# On-axis stray-field compensation of a reference stack

Two thin coaxial discs of radius $R$, magnetised perpendicular to their planes in opposite directions, produce zero net axial field at the free-layer centre when

$$\frac{M_1t_1}{M_2t_2}=\left(\frac{R^2+z_1^2}{R^2+z_2^2}\right)^{3/2}.$$

Here $M_i>0$ is the magnitude of the magnetisation of disc $i$, $t_i$ its thickness, and $z_i$ the distance from its mid-plane to the free-layer centre. The farther disc therefore needs the larger areal moment $M_it_i$.

## Conventions

- SI units are used, with $\mathbf B=\mu_0(\mathbf H+\mathbf M)$.
- The origin O is the free-layer centre, and $\hat{\mathbf z}$ points up along the common axis.
- Both discs lie below O, with mid-planes at heights $-z_1$ and $-z_2$, where $z_1>z_2>0$.
- Disc 1 is magnetised up and disc 2 down.
- "Thin" means that the field is kept to first order in $t_i$ at fixed $R$ and $z_i$.
- The field in question is that of the two discs. The free layer's own field is not included.

## Route A: bound currents and the Biot–Savart law

**Step 1: find the current.** Take one disc with uniform magnetisation $M\hat{\mathbf z}$. Inside it the bound current density $\nabla\times\mathbf M$ vanishes. The surface current density is $\mathbf K=\mathbf M\times\hat{\mathbf n}$. It is zero on the flat faces, where $\hat{\mathbf n}$ is parallel to $\mathbf M$. On the rim,

$$\mathbf K=M\,\hat{\mathbf z}\times\hat{\boldsymbol\rho}=M\hat{\boldsymbol\varphi}.$$

To first order in $t$, the rim acts as one loop at the mid-plane carrying the current $I=Mt$.

**Step 2: sum over the loop.** A loop element and the vector from it to O are

$$d\boldsymbol\ell=R\,d\varphi\,(-\sin\varphi,\cos\varphi,0),\qquad \mathbf r=(-R\cos\varphi,-R\sin\varphi,z).$$

Their cross product is

$$d\boldsymbol\ell\times\mathbf r=(Rz\cos\varphi,\;Rz\sin\varphi,\;R^2)\,d\varphi .$$

The distance $r=\sqrt{R^2+z^2}$ is the same for every element. The first two components integrate to zero over a full turn, and the third gives $2\pi R^2$. Hence

$$B_z=\frac{\mu_0 I}{4\pi}\,\frac{2\pi R^2}{(R^2+z^2)^{3/2}}=\frac{\mu_0 Mt\,R^2}{2(R^2+z^2)^{3/2}}.$$

**Step 3: add the discs.** Disc 2 has the opposite current, so the net field is

$$B_z=\frac{\mu_0R^2}{2}\left[\frac{M_1t_1}{(R^2+z_1^2)^{3/2}}-\frac{M_2t_2}{(R^2+z_2^2)^{3/2}}\right].$$

The bracket vanishes if and only if the stated ratio holds.

## Route B: magnetic surface charges

**Step 1: find the charges.** Without free currents, $\nabla\times\mathbf H=0$ and $\nabla\cdot\mathbf H=-\nabla\cdot\mathbf M$. So $\mathbf H$ follows from magnetic charges as an electrostatic field follows from electric ones. A uniformly magnetised disc has no volume charge. Its surface charge density $\mathbf M\cdot\hat{\mathbf n}$ is $+M$ on the upper face and $-M$ on the lower face when $\mathbf M$ points up.

**Step 2: find the field of one face.** Let a face with charge density $\sigma$ lie a distance $u>0$ below O. A ring of radius $\rho$ and width $d\rho$ carries the charge $2\pi\rho\sigma\,d\rho$. By symmetry its field at O is axial, and the sum over rings is

$$H_z=\frac{\sigma}{2}\int_0^R\frac{u\rho\,d\rho}{(\rho^2+u^2)^{3/2}}=\frac{\sigma}{2}\left[1-\frac{u}{\sqrt{R^2+u^2}}\right].$$

**Step 3: combine the two faces.** The upper face is at $u=z-t/2$ and the lower at $u=z+t/2$. Define $f(u)=u/\sqrt{R^2+u^2}$. The constant terms cancel, leaving

$$H_z=\frac M2\left[f(z+t/2)-f(z-t/2)\right].$$

This holds for any thickness with $t<2z$.

**Step 4: impose cancellation.** O lies outside both discs, so their field there obeys $B_z=\mu_0H_z$. With disc 2 reversed, zero net field requires

$$M_1\left[f(z_1+t_1/2)-f(z_1-t_1/2)\right]=M_2\left[f(z_2+t_2/2)-f(z_2-t_2/2)\right].$$

Since $f'(u)=R^2/(R^2+u^2)^{3/2}$, the first-order form is

$$\frac{M_1t_1R^2}{(R^2+z_1^2)^{3/2}}=\frac{M_2t_2R^2}{(R^2+z_2^2)^{3/2}},$$

which rearranges to the stated ratio.

The next term in the expansion multiplies the thin-disc field of each layer by $1+\varepsilon$, with

$$\varepsilon=\frac{t^2(4z^2-R^2)}{8(R^2+z^2)^2}.$$

## What each route assumes

**Both routes** take circular, coaxial discs of equal radius, with uniform perpendicular magnetisation and no other magnetic sources. Both use the thin-disc limit for the final ratio.

**Route A** starts from the Biot–Savart law and needs $\nabla\times\mathbf M=0$ inside each disc.

- A magnetisation that varies through the thickness, $M(z')\hat{\mathbf z}$, still meets this condition. In the thin limit, $Mt$ is then replaced by $\int M\,dz'$.
- A radial variation $M(\rho)\hat{\mathbf z}$ adds volume currents, so a single rim loop no longer represents the disc.

**Route B** starts from a curl-free $\mathbf H$ and the inverse-square field of a charge. It needs $\nabla\cdot\mathbf M=0$ inside each disc.

- A radial variation $M(\rho)\hat{\mathbf z}$ adds no volume charge, but $\sigma(\rho)$ must then stay inside the ring integral, which changes the result.
- A variation through the thickness adds volume charge, so two charged faces no longer suffice.
- The step from $H_z$ to $B_z$ uses the fact that O is outside the discs.

## Worked example: two FePt layers in a 15 nm junction

Consider a model junction of diameter 15 nm whose two reference layers are L1$_0$ FePt with the $c$ axis along the film normal. Both layers have the same magnetisation, so the condition fixes $t_1/t_2$.

The design values are:

| Quantity | Value |
|---|---|
| Free-layer thickness | 1.6 nm |
| Barrier thickness | 1.0 nm |
| Near layer (disc 2) | 4 cells |
| Far layer (disc 1) | 6 cells |

The model gives each cell the bulk height $c=$ 3.7261 Å (compiled value, S. Sawada 2023; room temperature, 0.1 GPa). The thicknesses are then $t_2=$ 1.49 nm and $t_1=$ 2.24 nm. The near mid-plane lies half the free layer, the barrier and half of $t_2$ away from O, so $z_2=$ 2.55 nm.

**Choose the spacer.** Solving the compensation condition for the far distance gives

$$z_1=\sqrt{(R^2+z_2^2)\left(\frac{t_1}{t_2}\right)^{2/3}-R^2},$$

or $z_1=$ 5.09 nm. The non-magnetic spacer between the layers must have the thickness

$$t_s=z_1-z_2-\frac{t_1+t_2}{2},$$

which is 0.686 nm. The magnetisation cancels from this result.

Choosing the spacer places the far layer at the distance where its field at O matches that of the near layer in magnitude. The plot shows the thin-disc field magnitude of each layer, divided by $\mu_0M$, against its distance $z$ from O, for fixed $R=$ 7.50 nm, $t_1=$ 2.24 nm and $t_2=$ 1.49 nm. The thicker layer gives the stronger field at equal distance, and its curve falls to the near layer's value at $z_1$.

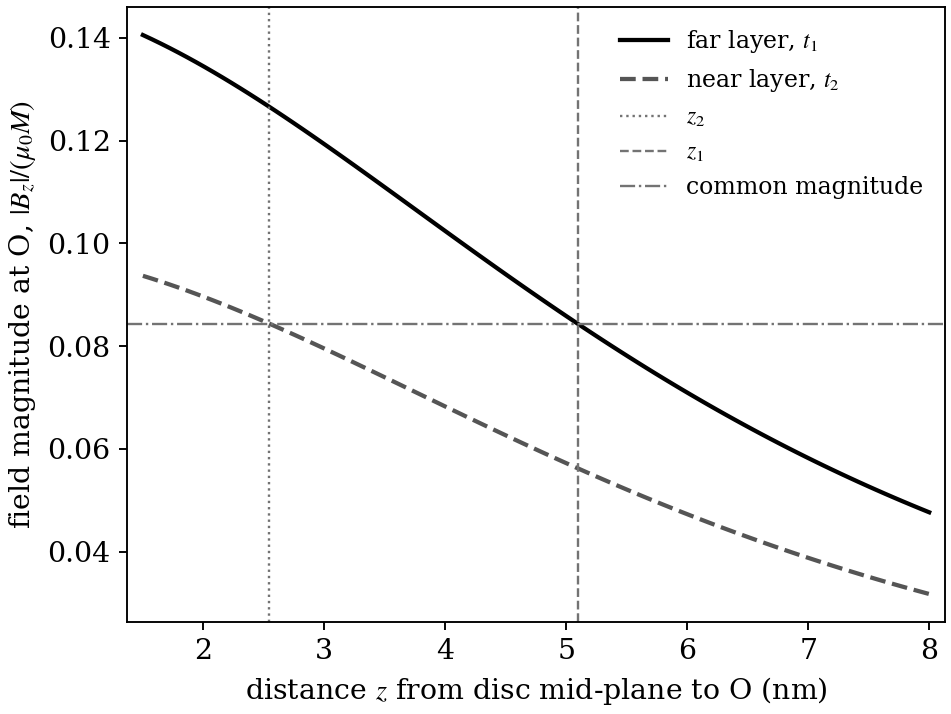

**Include the finite thickness.** The corrections $\varepsilon$ are 0.440 % for the far layer and −0.214 % for the near one. Because they differ, the thin-disc design leaves a net field. For an assumed magnetisation of 1.1 × 10⁶ A/m, each layer alone gives a thin-disc field of magnitude 117 mT at O. The face formula of Route B gives a net field of 0.750 mT, counted positive along the magnetisation of disc 1. Solving the finite-thickness condition for $z_1$ instead changes the spacer to 0.721 nm.

**Move away from the centre.** Let $B_0$ be the common magnitude of the two thin-disc fields at O. At a small distance $s$ from O along the axis towards the stack, each $z_i$ becomes $z_i-s$. To first order in $s$, the net field is

$$B_z(s)=3B_0s\,\frac{(z_1-z_2)(R^2-z_1z_2)}{(R^2+z_1^2)(R^2+z_2^2)}.$$

In this design $z_1z_2<R^2$, so the net field on the stack side of O points along the magnetisation of disc 1. Its slope is 7.49 mT/nm. The compensation condition therefore sets the field to zero at the free-layer centre, while a field gradient remains along the axis.